# The response condition for local pseudopotentials in orbital-free theory

## Conventions and claim

I work in Hartree atomic units with spin-unpolarised electrons at zero temperature. The electron number and the periodic volume $\Omega$ are fixed. The reference state is the uniform gas of density $n_0=k_F^3/3\pi^2$ on a neutralising background, and response functions refer to the limit of large $\Omega$. I write Fourier series as $V(\mathbf r)=\sum_{\mathbf q}V_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$, so that $V_{-\mathbf q}=V_{\mathbf q}^*$ for a real function.

The ions act through a local pseudopotential $V(\mathbf r)$. Its mean value and the ion–ion energy add the same constant to the orbital-free and Kohn–Sham energies. I drop them, and every sum over $\mathbf q$ omits $\mathbf q=0$. What remains is

$$E[n]=T[n]+U[n]+\int V n\,d^3r .\tag{1}$$

Here $U$ is the Hartree plus exchange-correlation energy, which I take to be the same in both theories. Kohn–Sham theory has $T=T_s$, the kinetic energy of non-interacting electrons of density $n$. An orbital-free theory puts an explicit density functional in its place.

Let $K(q)$ be the Fourier transform of the second variation $\delta^2T/\delta n(\mathbf r)\delta n(\mathbf r')$ at the uniform density. Let $f(q)=4\pi/q^2+f_{xc}(q)$ be the same quantity for $U$. I define the independent-electron response by $\delta n_{\mathbf q}=\chi_0(q)v_{\mathbf q}$, where $v$ is the total one-electron potential.

The first claim is that the orbital-free energy equals the Kohn–Sham energy to second order, for every local $V$, if and only if

$$K(q)=-\frac1{\chi_0(q)}\quad\text{for all }q\ne0.\tag{2}$$

The second claim concerns the Thomas–Fermi functional with a fraction $\lambda\ge0$ of the von Weizsäcker term,

$$T_\lambda[n]=C\int n^{5/3}d^3r+\frac\lambda8\int\frac{|\nabla n|^2}{n}\,d^3r,\qquad C=\tfrac3{10}(3\pi^2)^{2/3}.\tag{3}$$

With $\eta=q/2k_F$, I write the true response as $\chi_0=-(k_F/\pi^2)F(\eta)$ and the response of (3) to the total potential as $-(k_F/\pi^2)F_\lambda(\eta)$. Then

$$F_\lambda(\eta)=\frac1{1+3\lambda\eta^2}.\tag{4}$$

This matches $F$ through order $\eta^2$ at small $\eta$ for $\lambda=1/9$, and in the leading order $\eta^{-2}$ at large $\eta$ for $\lambda=1$.

## Route A: minimising the energy, with a sum over plane waves

### The minimum of the quadratic functional

I put $n=n_0+\delta n$ with $\int\delta n\,d^3r=0$. The first variations of $T$ and $U$ at uniform density are constants by translational invariance, so they contribute nothing. To second order in $\delta n$ and $V$ together,

$$E-E_0=\Omega\sum_{\mathbf q}\left[\tfrac12(K+f)|\delta n_{\mathbf q}|^2+\operatorname{Re}\,(V_{\mathbf q}^*\delta n_{\mathbf q})\right].$$

Completing the square in each Fourier component gives

$$E-E_0=\frac\Omega2\sum_{\mathbf q}(K+f)\left|\delta n_{\mathbf q}+\frac{V_{\mathbf q}}{K+f}\right|^2-\frac\Omega2\sum_{\mathbf q}\frac{|V_{\mathbf q}|^2}{K+f}.$$

I assume $K+f>0$. The first sum is then non-negative and vanishes at the minimum, which leaves

$$E^{(2)}=-\frac\Omega2\sum_{\mathbf q}\frac{|V_{\mathbf q}|^2}{K(q)+f(q)}.\tag{5}$$

Nothing here depends on the form of $T$. The Kohn–Sham energy is therefore (5) with the kernel $K_s$ of $T_s$, and I have to find that kernel from the orbitals.

### The kernel of the true kinetic energy

I take independent electrons in a weak potential $v$ of zero mean, in a finite box with the plane-wave levels $\varepsilon_k=k^2/2$ filled to a closed shell. The ground state is non-degenerate, and its first-order shift vanishes. The second-order Rayleigh–Schrödinger shift is a sum over transitions from occupied to empty plane waves, with a factor 2 for spin:

$$E_s^{(2)}=2\sum_{\mathbf q}|v_{\mathbf q}|^2\sum_{\substack{k\le k_F\\|\mathbf k+\mathbf q|>k_F}}\frac1{\varepsilon_k-\varepsilon_{|\mathbf k+\mathbf q|}}.$$

I can lift the restriction on the final state. A transition between two occupied states of different energy and its reverse have equal numerators and opposite denominators, so the added terms cancel in pairs. Omitting the pairs of equal energy gives a principal value when the sum becomes an integral:

$$E_s^{(2)}=\frac\Omega2\sum_{\mathbf q}A(q)|v_{\mathbf q}|^2,\qquad A(q)=-4\,\mathrm P\!\!\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,\frac1{q^2/2+\mathbf k\cdot\mathbf q}.\tag{6}$$

The derivative of the ground-state energy with respect to $v(\mathbf r)$ is the density. Hence $\delta n_{\mathbf q}=A(q)v_{\mathbf q}$, and $A$ is $\chi_0$.

The kinetic energy is the total energy minus the potential energy. At second order the potential energy is $\int v\,\delta n\,d^3r=\Omega\sum\chi_0|v_{\mathbf q}|^2$, twice the total shift. Therefore

$$T_s[n]-T_s[n_0]=-\frac\Omega2\sum_{\mathbf q}\chi_0|v_{\mathbf q}|^2=-\frac\Omega2\sum_{\mathbf q}\frac{|\delta n_{\mathbf q}|^2}{\chi_0(q)},$$

from which I read off $K_s=-1/\chi_0$.

If $K=K_s$ at every $q$, the two versions of (5) agree term by term. For the converse I choose $V=2V_0\cos(\mathbf q\cdot\mathbf r)$, for which (5) reduces to $-\Omega V_0^2/(K+f)$. This is a one-to-one function of $K$, so equal energies force $K(q)=K_s(q)$. The wavevector was arbitrary, and (2) follows.

### The integral over the Fermi sphere

Let $c$ be the cosine of the angle between $\mathbf k$ and $\mathbf q$. The angular integral in (6) is

$$\mathrm P\!\!\int_{-1}^1\frac{dc}{q^2/2+kqc}=\frac1{kq}\ln\left|\frac{q+2k}{q-2k}\right|.$$

The remaining measure is $k^2dk/4\pi^2$. With $k=k_Fy$ I obtain $\chi_0=-(k_F/\pi^2)F$, where

$$F(\eta)=\frac1{2\eta}\int_0^1y\ln\left|\frac{\eta+y}{\eta-y}\right|dy .$$

The integrand is positive, so $\chi_0<0$ and the division by $\chi_0$ above was allowed. An antiderivative, continuous through $y=\eta$, is $\tfrac12(y^2-\eta^2)\ln|(\eta+y)/(\eta-y)|+\eta y$. It gives the Lindhard function

$$F(\eta)=\frac12+\frac{1-\eta^2}{4\eta}\ln\left|\frac{1+\eta}{1-\eta}\right|.\tag{7}$$

### The kernel of the model functional

The second-order part of $Cn^{5/3}$ is $\tfrac59Cn_0^{-1/3}\delta n^2$. It contributes $\tfrac{10}9Cn_0^{-1/3}=\pi^2/k_F$ to the kernel. The gradient term of (3) is already quadratic in $\delta n$, so I replace its denominator by $n_0$. It becomes $(\lambda\Omega/8n_0)\sum q^2|\delta n_{\mathbf q}|^2$ and contributes $\lambda q^2/4n_0$. Inserting $q=2k_F\eta$ and $n_0=k_F^3/3\pi^2$,

$$K_\lambda=\frac{\pi^2}{k_F}+\frac{\lambda q^2}{4n_0}=\frac{\pi^2}{k_F}\left(1+3\lambda\eta^2\right).\tag{8}$$

Without $U$, the completed square has its minimum at $\delta n_{\mathbf q}=-v_{\mathbf q}/K_\lambda$, which is the response (4). Condition (2) now reads $1+3\lambda\eta^2=1/F(\eta)$.

### The two limits

For $\eta<1$ the logarithm in (7) is $2\sum_{j\ge0}\eta^{2j+1}/(2j+1)$, and I collect equal powers. For $\eta>1$ I use $F(\eta)+F(1/\eta)=1$, which follows from (7) by substitution. The two series are

$$F=1-\sum_{j=1}^\infty\frac{\eta^{2j}}{4j^2-1}\quad(\eta\le1),\qquad F=\sum_{j=1}^\infty\frac{\eta^{-2j}}{4j^2-1}\quad(\eta\ge1).\tag{9}$$

They meet at $F(1)=1/2$, because $\sum_{j\ge1}1/(4j^2-1)$ telescopes to $1/2$. Their reciprocals begin

$$\frac1F=1+\frac{\eta^2}3+\frac{8\eta^4}{45}+O(\eta^6),\qquad\frac1F=3\eta^2-\frac35+O(\eta^{-2}).\tag{10}$$

At small $\eta$, matching the $\eta^2$ term requires $3\lambda=1/3$, so $\lambda=1/9$. The first term left unmatched is $8\eta^4/45$. At large $\eta$, matching the leading term requires $\lambda=1$. The ratio $K_1/K_s$ then tends to 1, while the difference $K_1-K_s$ tends to $\tfrac85\pi^2/k_F$.

## Route B: linearised density equations, with the imaginary-time propagator

In this route I calculate first-order densities and recover the energy by integrating over a coupling constant. I use none of the results (5) to (10).

### From the density to the energy

I replace $V$ by $gV$ and follow the stationary density $n_g$ from $n_0$ at $g=0$. Since (1) is stationary at fixed electron number, the change of $n_g$ drops out of the derivative of the energy:

$$\frac{dE}{dg}=\int Vn_g\,d^3r .$$

With $n_g=n_0+g\,\delta n+O(g^2)$ and $V$ of zero mean, integration gives $E=E_0+g^2E^{(2)}+\dots$, where

$$E^{(2)}=\frac\Omega2\sum_{\mathbf q}V_{\mathbf q}^*\,\delta n_{\mathbf q}.\tag{11}$$

This holds in both theories, each with its own $\delta n$.

In both, the total potential is $v=gV+\delta U/\delta n$, whose first-order coefficient is $v_{\mathbf q}=V_{\mathbf q}+f\,\delta n_{\mathbf q}$. The orbital-free density obeys the Euler equation $\delta T/\delta n+v=\mu$, with $\mu$ the chemical potential. A constant has no component at $\mathbf q\ne0$, so linearisation gives $K\delta n_{\mathbf q}+v_{\mathbf q}=0$. The Kohn–Sham density is that of independent electrons in $v$, so it obeys $\delta n_{\mathbf q}=\chi_0v_{\mathbf q}$. Eliminating $v_{\mathbf q}$ in each case,

$$\delta n_{\mathbf q}^{\rm OF}=-\frac{V_{\mathbf q}}{K+f},\qquad\delta n_{\mathbf q}^{\rm KS}=\frac{\chi_0V_{\mathbf q}}{1-\chi_0f}.$$

I assume that neither denominator vanishes. Substituting in (11) and subtracting,

$$E^{(2)}_{\rm OF}-E^{(2)}_{\rm KS}=-\frac\Omega2\sum_{\mathbf q}\frac{1+\chi_0K}{(K+f)(1-\chi_0f)}\,|V_{\mathbf q}|^2.\tag{12}$$

A diagonal quadratic form vanishes for every $V$ if and only if each coefficient vanishes. That requires $1+\chi_0K=0$, which is (2). The Kohn–Sham density itself solves the Euler equation with $T=T_s$, so the second variation of $T_s$ is $-1/\chi_0$.

### The response from the propagator

For $H=-\tfrac12\nabla^2+v$, the density at chemical potential $\mu$ is $n(\mathbf r,\mu)=2\langle\mathbf r|\Theta(\mu-H)|\mathbf r\rangle$, with $\Theta$ the unit step. Its Laplace transform in $\mu$, for $\tau>0$, is

$$\int_{-\infty}^\infty e^{-\tau\mu}n(\mathbf r,\mu)\,d\mu=\frac2\tau Z(\mathbf r,\tau),\qquad Z=\langle\mathbf r|e^{-\tau H}|\mathbf r\rangle.\tag{13}$$

The free propagator over a displacement $\mathbf x$ is the normalised Gaussian $P_\tau(\mathbf x)=(2\pi\tau)^{-3/2}e^{-x^2/2\tau}$. To first order in a bounded $v$, Duhamel's formula gives

$$\delta Z(\mathbf r,\tau)=-\tau\int_0^1du\int d^3x\;P_{(1-u)\tau}(\mathbf x)\,v(\mathbf r+\mathbf x)\,P_{u\tau}(\mathbf x).$$

Adding the exponents shows that the product of the two Gaussians is $(2\pi\tau)^{-3/2}P_{u(1-u)\tau}(\mathbf x)$. The Fourier transform of $P_\sigma$ is $e^{-\sigma q^2/2}$, so

$$\frac2\tau\,\delta Z_{\mathbf q}=-2(2\pi\tau)^{-3/2}\,v_{\mathbf q}\int_0^1e^{-\tau b}\,du,\qquad b=\tfrac12u(1-u)q^2 .$$

To undo the Laplace transform I use the gamma-function integral

$$\frac1{\pi^2}\int_b^\infty e^{-\tau\mu}\sqrt{2(\mu-b)}\,d\mu=2(2\pi\tau)^{-3/2}e^{-\tau b}.$$

A modulation with $\mathbf q\ne0$ adds no electrons at first order, so $\mu$ stays at $k_F^2/2$. Writing $[z]_+$ for the larger of $z$ and zero, I find

$$\chi_0(q)=-\frac1{\pi^2}\int_0^1\left[k_F^2-u(1-u)q^2\right]_+^{1/2}du .$$

The substitution $t=2u-1$ makes the integrand even in $t$, and

$$F(\eta)=\int_0^1\left[1-\eta^2(1-t^2)\right]_+^{1/2}dt.\tag{14}$$

### The model response from an amplitude equation

I put $n=\phi^2$ with $\phi>0$. The gradient term of (3) becomes $(\lambda/2)\int|\nabla\phi|^2d^3r$, and the Euler equation takes the form

$$-\frac\lambda2\nabla^2\phi+\left[\tfrac12(3\pi^2\phi^2)^{2/3}+v\right]\phi=\mu\phi .$$

The uniform solution has $\phi=\sqrt{n_0}$ and $\mu=k_F^2/2$. For $\phi=\sqrt{n_0}\,(1+\xi)$, the first term in the bracket is $\tfrac12k_F^2(1+\xi)^{4/3}$, which exceeds $\mu$ by $\tfrac23k_F^2\xi$ at first order. The linearised equation is

$$\left(\tfrac12\lambda q^2+\tfrac23k_F^2\right)\xi_{\mathbf q}=-v_{\mathbf q}.$$

Since $\delta n=2n_0\xi$ and $3n_0/k_F^2=k_F/\pi^2$,

$$\frac{\delta n_{\mathbf q}}{v_{\mathbf q}}=-\frac{3n_0}{k_F^2}\,\frac1{1+3\lambda q^2/4k_F^2}=-\frac{k_F}{\pi^2}\,\frac1{1+3\lambda\eta^2}.$$

This is (4).

### The two limits from the integral

For $\eta<1$ the bracket in (14) is positive throughout, and I expand the square root. The integrals of $1-t^2$ and $(1-t^2)^2$ from 0 to 1 are $2/3$ and $8/15$, so

$$F=1-\frac{\eta^2}3-\frac{\eta^4}{15}+O(\eta^6).$$

Comparison with $F_\lambda=1-3\lambda\eta^2+O(\eta^4)$ gives $\lambda=1/9$.

For $\eta>1$ the integrand is non-zero above $t_0=\sqrt{1-\eta^{-2}}$. I take the square root itself, $\rho=\sqrt{1-\eta^2+\eta^2t^2}$, as the variable. It runs from 0 to 1 with $dt=\rho\,d\rho/\eta^2t$, and

$$F=\frac1{\eta^2}\int_0^1\frac{\rho^2\,d\rho}{\sqrt{1-(1-\rho^2)/\eta^2}}=\frac1{3\eta^2}+\frac1{15\eta^4}+O(\eta^{-6}).$$

For $\lambda>0$ the leading term of $F_\lambda$ is $1/3\lambda\eta^2$, so the comparison gives $\lambda=1$.

Finally I check that the two routes describe the same function. An antiderivative of $\rho$ with respect to $t$ is $\tfrac12t\rho+\frac{1-\eta^2}{2\eta}\ln(\eta t+\rho)$. At the upper limit $t=\rho=1$. At the lower limit, on either side of $\eta=1$, I have $t\rho=0$ and $\eta t+\rho=\sqrt{|1-\eta^2|}$. The difference of the two values is (7).

## Consequences for an ordered alloy

### No single coefficient serves every wavevector

At a given $\eta$, condition (2) is met by

$$\lambda^*(\eta)=\frac{1/F(\eta)-1}{3\eta^2}.\tag{15}$$

This tends to $1/9$ at small $\eta$, equals $1/3$ at $\eta=1$ and tends to 1 at large $\eta$. No constant $\lambda$ can therefore satisfy (2) for all $q$.

The series (9) also give bounds, because their coefficients are positive and sum to $1/2$. For $0<\eta\le1$ they imply $1-\eta^2/2\le F<1-\eta^2/3$. In this range $(1-\eta^2/2)(1+3\eta^2)>1$ and $(1-\eta^2/3)(1+\eta^2/3)<1$. For $\eta\ge1$ they imply $1/3\eta^2<F\le1/2\eta^2$, and there $2\eta^2>1+\eta^2/3$. In both ranges, then,

$$F_1<F<F_{1/9},\qquad K_{1/9}<K_s<K_1 .$$

Each term of (5) increases with $K$. Provided $K_{1/9}+f>0$, every non-zero Fourier component of $V$ thus contributes energies in the order

$$E^{(2)}_{\lambda=1/9}<E^{(2)}_{\rm KS}<E^{(2)}_{\lambda=1}.\tag{16}$$

### A model Al₃Mg superlattice

I take a model ordered phase of an aluminium-based metal line, with Mg at the corners and Al at the face centres of a cubic cell (the L1₂ structure). I assume a lattice constant $a$ of 4.2 Å and valences $Z_{\rm Al}$ = 3 and $Z_{\rm Mg}$ = 2. Each ion has an assumed empty-core potential, zero inside a radius $r_c$ and $-Z/r$ outside, with assumed radii of 0.6 Å for Al and 0.75 Å for Mg. All numbers below belong to this model.

The Fourier integral of the ionic potential is $w(q)=-4\pi Z\cos(qr_c)/q^2$. At a reciprocal-lattice vector $\mathbf G=(2\pi/a)(h_1,h_2,h_3)$,

$$V_{\mathbf G}=\frac{w_{\rm Mg}(G)+s_{\mathbf G}\,w_{\rm Al}(G)}{a^3},\qquad s_{\mathbf G}=(-1)^{h_1+h_2}+(-1)^{h_2+h_3}+(-1)^{h_1+h_3}.$$

Indices of equal parity give $s_{\mathbf G}=3$; these are the fundamental vectors of the fcc lattice. Mixed parity gives $s_{\mathbf G}=-1$; these are the superlattice vectors, whose amplitude is proportional to $w_{\rm Mg}-w_{\rm Al}$.

The cell holds $N=3Z_{\rm Al}+Z_{\rm Mg}$ electrons, so $k_F=(3\pi^2N)^{1/3}/a$, which is 0.867 in atomic units. The reduced wavevector $\eta=\pi(h_1^2+h_2^2+h_3^2)^{1/2}/(3\pi^2N)^{1/3}$ is independent of $a$. For the first five shells, (4), (7) and (15) give:

| Shell | Kind | $\eta$ | $F$ | $F_{1/9}$ | $F_1$ | $\lambda^*$ |
|---|---|---|---|---|---|---|
| (100) | superlattice | 0.457 | 0.927 | 0.935 | 0.615 | 0.125 |
| (110) | superlattice | 0.646 | 0.847 | 0.878 | 0.444 | 0.145 |
| (111) | fundamental | 0.791 | 0.754 | 0.827 | 0.348 | 0.174 |
| (200) | fundamental | 0.913 | 0.641 | 0.782 | 0.286 | 0.224 |
| (210) | superlattice | 1.02 | 0.453 | 0.742 | 0.242 | 0.387 |

The required $\lambda^*$ rises from each shell to the next, so a value fitted to one of them violates (2) at the other four.

A steep fall near $\eta=1$ carries the Lindhard function (7) from $F_{1/9}$, which it follows at small $\eta$, towards $F_1$, which it approaches at large $\eta$. The figure shows the three responses against $\eta$, with vertical lines at the first and fifth shells, $\eta$ = 0.457 and 1.02. At (100) $F$ is still close to $F_{1/9}$, but (210) lies within the fall, far from both model curves.

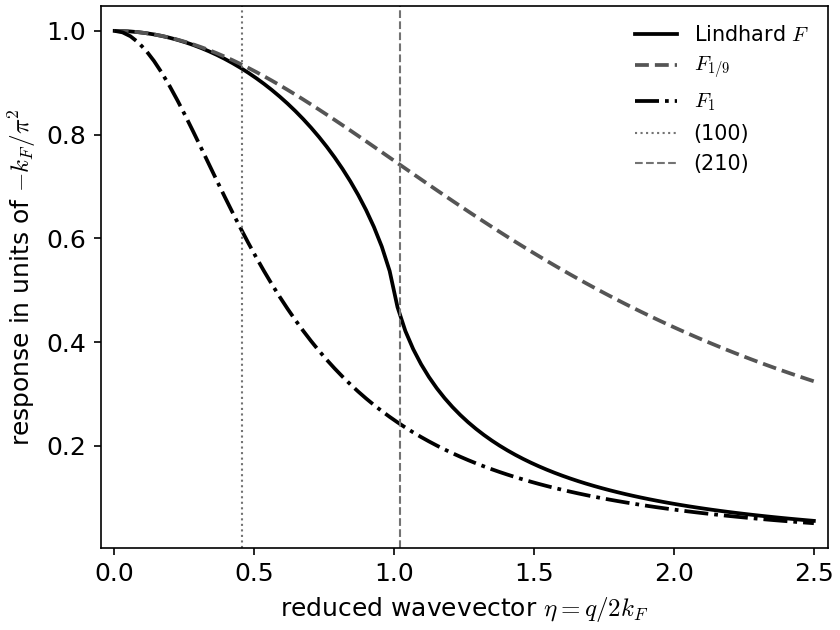

For the energies I assume local exchange and no correlation. The exchange potential is $-(3n/\pi)^{1/3}$, whose derivative at $n_0$ is $f_{xc}=-\pi/k_F^2$. Both $K_s$ and $K_\lambda$ are at least $\pi^2/k_F$, and the model has $k_F>1/\pi$, so $K+f>0$ at every $q$. With four atoms per cell, a shell of $m$ vectors contributes $-ma^3|V_{\mathbf G}|^2/[8(K+f)]$ per atom to (5). The last three columns give this in meV per atom.

| Shell | $m$ | $V_{\mathbf G}$ (eV) | Kohn–Sham | $\lambda=1/9$ | $\lambda=1$ |
|---|---|---|---|---|---|
| (100) | 6 | 1.09 | −586 | −588 | −480 |
| (110) | 12 | 0.503 | −362 | −371 | −222 |
| (111) | 8 | 0.212 | −47.0 | −50.8 | −23.4 |
| (200) | 6 | 0.887 | −582 | −704 | −266 |
| (210) | 24 | 0.0753 | −12.5 | −20.6 | −6.68 |

Every row obeys (16). The ratio of the orbital-free to the Kohn–Sham entry is $(K_s+f)/(K_\lambda+f)$, which does not contain the core radii. With $\lambda=1/9$ the magnitude is too large by 0.36 % at (100), by 21 % at (200) and by 65 % at (210). With $\lambda=1$ it is too small by 18 %, 54 % and 47 % at the same shells.

## What each route assumes

**Both routes.** The pseudopotential is local and is the same in the two theories, so its energy is $\int Vn\,d^3r$. The functional $U$ is also the same, which is why $f$ drops out of (2). The reference is the uniform, unpolarised gas at zero temperature, and $T$ and $U$ have second variations there that are invariant under translation and rotation. This makes the kernels diagonal in $\mathbf q$ and dependent on its length alone. The statement concerns the coefficient of second order in $V$. Necessity uses the freedom to choose $V$: for one fixed crystal, equal energies amount to the vanishing of the single sum (12), whose terms may have either sign.

**Route A.** I assume that the uniform state is a minimum, $K+f>0$, for both kinetic functionals. I apply non-degenerate perturbation theory to a closed shell in a finite box, and take the large-volume limit of the second-order coefficient afterwards. To turn an energy expressed in $v$ into a kinetic energy expressed in $\delta n$, I invert the linear response, which the positivity of $F$ permits. The two limits come from the series of the closed form (7).

**Route B.** I assume a stationary density that depends differentiably on the coupling $g$, with $K+f\ne0$ and $1-\chi_0f\ne0$. It need not be a minimum, so this route proves (2) under a weaker condition on the sign of $K+f$. I work in infinite volume from the start, take $v$ bounded, and assume that the first-order expansion may be interchanged with the inversion of the Laplace transform (13). The amplitude equation needs a positive density. The Fermi surface enters through the step function in (13), no energy denominator appears, and both limits come directly from the integral (14).